A Monte Carlo simulation of polysilicon filling a deep trench needs n = 10000 independent particles per wall cell to close the gap. Shot noise makes the first of M facing cell pairs close early by a fraction of about √(ln M / n) of the filling time. In which direction, and by how much, does this fraction move when the particle number, the geometry, the grid or the flux is changed?

On “independent”. The model is a two-dimensional trench with vertical walls, of assumed width w = 100 nm and assumed depth D = 5000 nm. The walls are cut into cells of assumed height a = 5 nm, so there are M = D/a = 1000 pairs. Each cell receives its deposits as a Poisson process, independent of all other cells, at a rate n/t₀ that stays constant as the gap narrows. Each deposit advances its cell by w/(2n). Without noise, all pairs would meet at the time t₀. The numbers below are those of this model.

On “per wall cell”. A pair closes when its two cells together hold k = 2n deposits, however these are shared between them. Its closing time t, in units of t₀, is a sum of k independent exponential waiting times of mean 1/k. It therefore has a gamma distribution with mean 1 and variance 1/k. Define the lead x = 1 − t/t₀, positive for early closure. Its density, for x < 1, is

f(x) = k^k (1 − x)^(k−1) exp[−k(1 − x)] / (k − 1)!

The probability P(x) that a pair closes with a lead greater than x is the integral of f from x to 1.

On “the first”. A single pair has zero mean lead; the bias comes from selecting the earliest of many. All M pairs are still open at the time (1 − x)t₀ with probability [1 − P(x)]^M. Let δ be the median, over repeated runs, of the lead of the first closure. Then

[1 − P(δ)]^M = 1/2.   (1)

For large M this becomes M P(δ) ≈ ln 2.

On the logarithm. Stirling's formula gives f(x) ≈ √(k/(2π)) exp[−k g(x)]/(1 − x), where

g(x) = −x − ln(1 − x) = x²/2 + x³/3 + …

and g′(x) = x/(1 − x). For positive x with kx² ≫ 1, the tail integral is dominated by its lower end, where the exponent falls at the rate k g′. Hence P ≈ f/(k g′), or

P(x) ≈ exp[−k g(x)] / [x√(2πk)].   (2)

Putting this into M P(δ) ≈ ln 2 and taking logarithms gives

k g(δ) ≈ ln M − ln[δ√(2πk) ln 2].   (3)

The last term grows as ½ ln ln M and is dropped against ln M for large M. With g ≈ δ²/2,

δ ≈ δ₀ = √(2 ln M / k) = √(ln M / n).   (4)

The 2 of the quadratic exponent cancels the 2 of the two walls. Large M secures kδ² ≫ 1, and n ≫ ln M secures δ ≪ 1, which the quadratic form of g requires.

On “about”. For the reference trench, (4) gives δ₀ = 2.63 %. Solving (1) numerically with the full density gives δ = 2.25 %, so the estimate is too high by 17 % of δ. Most of this excess comes from the dropped term, which is 1.72 against ln M = 6.91: solving (3) as it stands gives 2.26 %. At the median time of first contact the noise-free gap is still δw = 2.25 nm. In two dimensions a contact seals everything below it, so noise creates a void in a trench that would otherwise fill completely.

The estimate (4) and the solution of (3) are compared with the full solution of (1) as the depth D, and with it M = D/a, is varied at fixed n = 10000 and a = 5 nm. All three leads rise only slowly with depth. The estimate stays too high by a nearly constant amount, while (3), which keeps the dropped term, follows the full solution closely over the whole range.

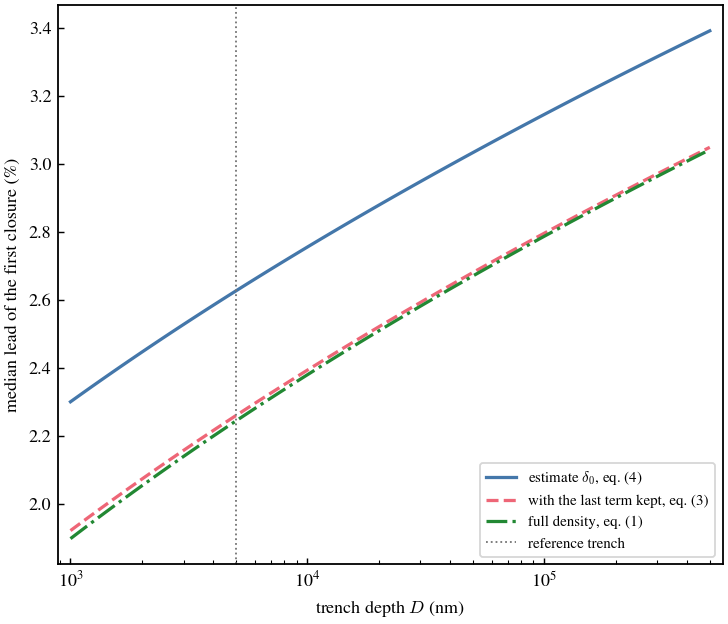

On the response. Differentiating (4) gives

d ln δ₀ = −½ d ln n + d ln M / (2 ln M).

The particle number acts with the exponent −1/2, and the number of pairs with the much smaller local exponent 0.0724. Each change below starts from the reference trench, and each predicted factor is a ratio of values of (4).

Change 1: four times as many particles. Each deposit is a quarter as thick, and the scatter of the closing time halves. The lead falls, by the factor 1/2.

Change 2: a trench ten times as deep, with the same a and n. More pairs compete, so the earliest closes sooner. The lead rises, by the factor √(1 + ln 10 / ln M).

Change 3: cells half as high, with the same total number of particles. Now n halves and M doubles, and both raise the lead. The factor is √[2(1 + ln 2 / ln M)]. Refining the grid at a fixed particle total makes this error larger.

Change 4: one wall simulated and mirrored, with the same n. Each deposit narrows the gap from both sides, so the two walls fluctuate together and a pair closes after k = n deposits. The first form of (4) shows that the lead rises, by the factor √2.

Change 5: a gap half as wide, with the same thickness per deposit. Here n halves, which gives the same k and the same factor √2 as in change 4. The remaining gap, lead times width, moves the other way, by the factor 1/√2.

Change 6: deposits shared evenly within separate blocks of ten cells along each wall. A block acts as one cell, so k rises tenfold and M falls tenfold. Both lower the lead, together by the factor √[(1 − ln 10 / ln M)/10].

Change 7: a flux that falls with depth. Let the rate at relative depth u, from 0 at the mouth to 1 at the bottom, be (1 − βu)n/t₀, with an assumed β = 0.1. Then t₀ is the noise-free closing time of the mouth. At the time (1 − x)t₀ a pair at depth u has closed with probability P(x + β(1 − x)u). Deep pairs drop out of the competition, so the lead falls. By (2), P decreases by a factor e when its argument rises by about 1/(kδ₀). Roughly M′ = M/(βkδ₀) = 19 pairs thus compete, and the predicted factor is √(ln M′ / ln M).

For the calculation of this case, the product of the probabilities that the pairs are open is set to 1/2. With ln(1 − P) ≈ −P and the sum over pairs replaced by an integral, the condition is

M ∫₀¹ P(δ + β(1 − δ)u) du = ln 2.   (5)

The smaller lead comes with a void that is not statistical: without noise, the bottom gap is βw = 10 nm when the mouth closes.

On the calculated sizes. Solving (1) for changes 1 to 6, and (5) for change 7, each with the full density f, gives:

Change | Predicted factor | Calculated factor | Calculated δ (%)
1, more particles | 0.500 | 0.502 | 1.13
2, deeper trench | 1.15 | 1.19 | 2.67
3, finer grid | 1.48 | 1.50 | 3.36
4 and 5, mirrored wall or narrower gap | 1.41 | 1.41 | 3.17
6, blocks of ten | 0.258 | 0.245 | 0.550
7, falling flux | 0.653 | 0.611 | 1.37

Every predicted sign is confirmed, and the largest relative error of a predicted factor is 6.9 %. The factors are more accurate than δ₀ itself because (4) is too high in every row, so part of its error cancels in a ratio. In change 5 the remaining gap falls from 2.25 nm to 1.58 nm although the lead rises.

On repeating the run. Replacing 1/2 in (1) by 1/10 and by 9/10 shows that four reference runs in five have a lead between 1.99 % and 2.60 %. Collecting more runs makes the median of their leads converge to δ, so the bias remains. Pooling the deposits of four runs, each with a quarter of the thickness, before testing for contact is change 1, and lowers the lead to 1.13 %.